Blackbody shift and depopulation rate of a Rydberg level, from three levels and then four

Premises

I take one nonrelativistic electron in a local potential, in a bound state |0⟩, coupled by its electric dipole to an isotropic Planck field at temperature T. I compute the shift in second order of the coupling and keep its thermal part. Rates come from the golden rule, and the lifetime is the inverse of the total rate out of |0⟩, with no return counted. I use atomic units (ħ = m = e = 4πε₀ = 1, c = 1/α) and write θ = kT.

The line from |0⟩ to a state |j⟩ has the signed frequency ωⱼ = Eⱼ − E₀ and the oscillator strength

fⱼ = (2/3) ωⱼ |⟨j|r|0⟩|².

Downward lines have fⱼ < 0, and fⱼωⱼ ≥ 0 in both directions. Sums over j include any continuum.

What one line contributes

With the occupation n̄(ω) = 1/(exp(ω/θ) − 1), the mean square field per unit frequency is 4α³ω³n̄/π. The scalar polarizability is Σ fⱼ/(ωⱼ² − ω²). The shift is −1/2 times their product, integrated over ω > 0 as a principal value:

δE = (2α³/π) Σ fⱼ P∫ ω³ n̄ dω/(ω² − ωⱼ²).

The field drives each line, up or down, at the rate 2α³ωⱼ²|fⱼ| n̄(|ωⱼ|). A downward line also decays spontaneously at the rate 2α³ωⱼ²|fⱼ|. With x = ω/θ and yⱼ = |ωⱼ|/θ, the shift and the thermal rate become

δE = δE₀ Σ fⱼ G(yⱼ),  δE₀ = πα³θ²/3,  (1)

Γ = 2α³θ Σ fⱼωⱼ B(yⱼ),  (2)

where

G(y) = (6/π²) P∫₀^∞ x³ dx/[(x² − y²)(eˣ − 1)],

B(y) = y/(eʸ − 1).

To get G in closed form I split x³/(x² − y²) = x + y²x/(x² − y²). The first term gives 1, since ∫₀^∞ x dx/(eˣ − 1) = π²/6. For the second I use Binet's formula for the digamma function ψ, valid for Re z > 0:

∫₀^∞ t dt/[(t² + z²)(exp(2πt) − 1)] = [ln z − 1/(2z) − ψ(z)]/2.

I put x = 2πt and let z approach iy/2π. The real part is then the principal value, and with ψ(1 + z) = ψ(z) + 1/z I find

G(y) = 1 + (3y²/π²)[ln(y/2π) − Re ψ(1 + iy/2π)].  (3)

For small y, G ≈ 1 + (3y²/π²)[ln(y/2π) + γ], with γ Euler's constant, and B ≈ 1 − y/2. Both tend to 1.

The general statement

The f-sum rule gives Σ fⱼ = 1. From ⟨j|p|0⟩ = iωⱼ⟨j|r|0⟩ and completeness I get Σ fⱼωⱼ = (2/3)⟨p²⟩. In the Coulomb potential −1/r the virial theorem gives ⟨p²⟩ = 1/n², so

Σ fⱼ = 1,  Σ fⱼωⱼ = 2/(3n²).  (4)

If the lines that carry these sums have yⱼ ≪ 1, I can replace G and B by 1 in (1) and (2). Then

δE = δE₀ = πα³θ²/3,  Γ = Γ₀ = 4α³θ/(3n²).  (5)

In ordinary units these are πα(kT)²/(3mc²) and 4α³kT/(3ħn²). The shift contains no n. It is the shift that the free-electron polarizability −1/ω² gives. Since B ≤ 1 and every weight fⱼωⱼ is nonnegative, Γ₀ is also an upper bound on Γ at any temperature.

Three levels

I give the level the energy −1/(2ν²), with ν = n − δ and δ a quantum defect. Neighbouring levels are then spaced by dE/dν = 1/ν³, which I call Ω. I define the model by two demands: its lines lie at this spacing, and they satisfy (4) with ν in place of n. From here on Γ₀ also has ν in place of n. A partner level stands for all states of its energy and carries their summed strength.

A single line would need f = 1 and hence the frequency 2/(3ν²), which is 2ν/3 times Ω. For ν > 3/2 I therefore need at least two lines, at +Ω and −Ω. The sum rules read

f₊ + f₋ = 1,  Ω(f₊ − f₋) = 2/(3ν²),

and their solution is

f₊ = 1/2 + ν/3,  f₋ = 1/2 − ν/3.

When ν − 3/2 is a whole number q, a Hamiltonian realizes these lines. An isotropic oscillator of frequency Ω with s quanta along one axis has the strengths (s + 1)/3 and −s/3 for that axis. Summing over three axes with q quanta in all gives (q + 3)/3 and −q/3, which are f₊ and f₋.

Both lines have the same y = 1/(ν³θ), so (1) and (2) factorize with no further approximation:

δE = δE₀ G(y),  Γ = Γ₀ B(y).  (6)

This is the general statement (5) multiplied by two known functions of one variable. The shift takes the signed sum of the strengths, in which ν cancels. The rate takes the sum of their magnitudes, 2ν/3, times Ω, and so its prefactor Γ₀ falls as 1/ν².

A fourth level for the radiative decay

The lower neighbour alone gives a spontaneous rate 2α³Ω²(ν/3 − 1/2). To give the level a radiative channel outside the thermal spectrum, I add a deep level at a distance W below it, with strength −g. I take g = b/ν³, with b and W independent of ν. The deep line holds the fraction

ε = gW/[2/(3ν²)] = 3bW/(2ν)

of the second sum in (4). Solving both sum rules again gives

f₊ = (1 + g)/2 + (1 − ε)ν/3,

f₋ = (1 + g)/2 − (1 − ε)ν/3.

I require f₋ < 0, which holds for every case below. With Y = W/θ the results are

δE/δE₀ = G(y) + g[G(y) − G(Y)],  (7)

Γ/Γ₀ = (1 − ε)B(y) + εB(Y),  (8)

A = 2α³(Ω²|f₋| + W²g),  τ = 1/(A + Γ),  (9)

where A is the spontaneous rate and τ the lifetime. Setting b = 0 returns (6). As ν → ∞ at fixed T, the quantities y, g and ε vanish while Y stays fixed, so both ratios tend to 1 and (5) is recovered.

Numbers for a model 80d level

I represent a level of the kind of caesium 80d by a model alkali atom with n = 80 at T = 300 K. The assumed parameters are δ = 2.5, W = 0.1 hartree and b = 5. The orbital label enters through these three parameters, and all results are the model's, not those of caesium.

Here ν = 77.5. The spacing corresponds to 14.1 GHz and kT/h is 6.25 THz, so y = 0.00226 and Y = 105. The strengths are f₊ = 26.08 and f₋ = −25.08, with g = 1.07 × 10⁻⁵ and ε = 0.00968.

The general statement gives

δE₀/h = 2.417 kHz,  Γ₀ = 3388 s⁻¹.

In the model the upper neighbour shifts the level by 63.03 kHz and the lower one by -60.62 kHz. The total with the deep line is 2.417 kHz. The two corrections in (7) have opposite signs: G(y) − 1 = −1.14 × 10⁻⁵ and g[G(y) − G(Y)] = 1.07 × 10⁻⁵.

The thermal rate is Γ = 3352 s⁻¹, which is 1.08 % below Γ₀. Since B(Y) = 2.0 × 10⁻⁴⁴, the deep line's share of the sum rule is lost to the thermal rate. To first order the deficit is ε + y/2, of which ε supplies 0.968 % and y/2 supplies 0.113 %.

The spontaneous rate is A = 3455 s⁻¹, of which the lower neighbour contributes 3.72 s⁻¹. From (9),

radiative lifetime 1/A = 0.289 ms,

thermal lifetime 1/Γ = 0.298 ms,

total lifetime τ = 0.1469 ms.

The thermal field about halves the lifetime of this model level. Using Γ₀ in place of Γ gives the lower bound 1/(A + Γ₀) = 0.1461 ms.

Dependence on n

I keep T, δ, W and b fixed and evaluate (7) to (9) along the series.

n = 20: y = 0.196, δE/h = 2.337 kHz, Γ/Γ₀ = 0.866, τ = 0.00275 ms

n = 40: y = 0.0200, δE/h = 2.415 kHz, Γ/Γ₀ = 0.970, τ = 0.0224 ms

n = 80: y = 0.00226, δE/h = 2.417 kHz, Γ/Γ₀ = 0.989, τ = 0.147 ms

n = 160: y = 2.69 × 10⁻⁴, δE/h = 2.417 kHz, Γ/Γ₀ = 0.995, τ = 0.815 ms

At each of these n the shift lies closer to its limit than the rate does. For small y the neighbouring lines correct the shift at order y² ln y, but the rate at order y. The deep line enters the first sum rule with the weight g, which falls as 1/ν³, but the second with the weight ε, which falls as 1/ν.

The principal quantum number n runs from 20 to 160 in the plot, which shows the ratios (7) and (8) at T = 300 K, δ = 2.5, W = 0.1 hartree and b = 5, together with the three-level rate ratio B(y) from (6). The shift approaches its limit first, and the three-level rate follows. The four-level rate lies below the three-level one by the fraction ε lost to the deep line, and so approaches 1 most slowly.

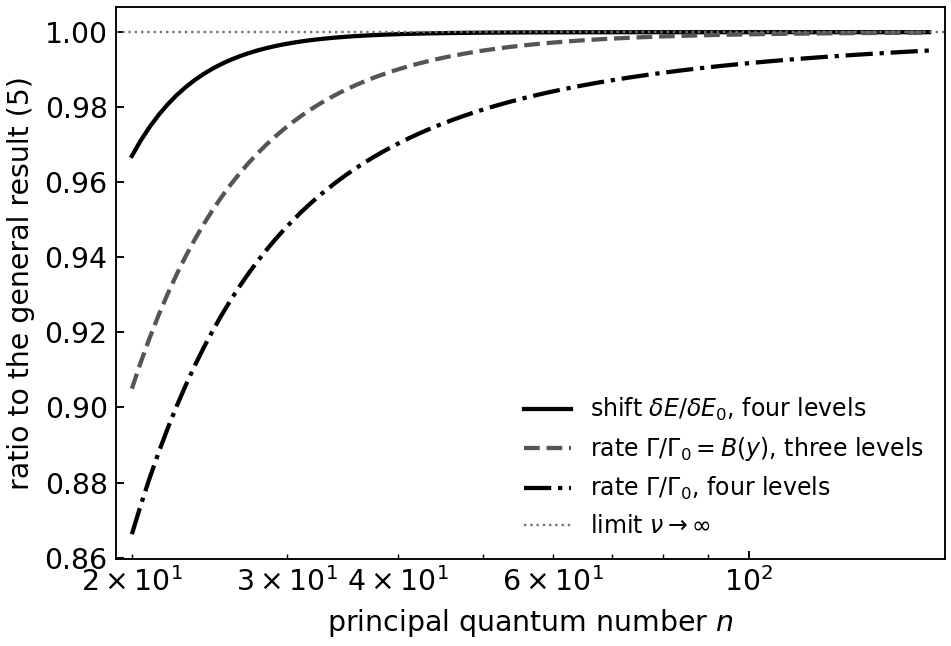

The ratio of Γ₀ to the spontaneous rate of the deep line is 2θν/(3bW²). It grows linearly with ν and passes 1 at ν = 78.9. Above that value the thermal rate of (5) exceeds the model's radiative rate to the deep level.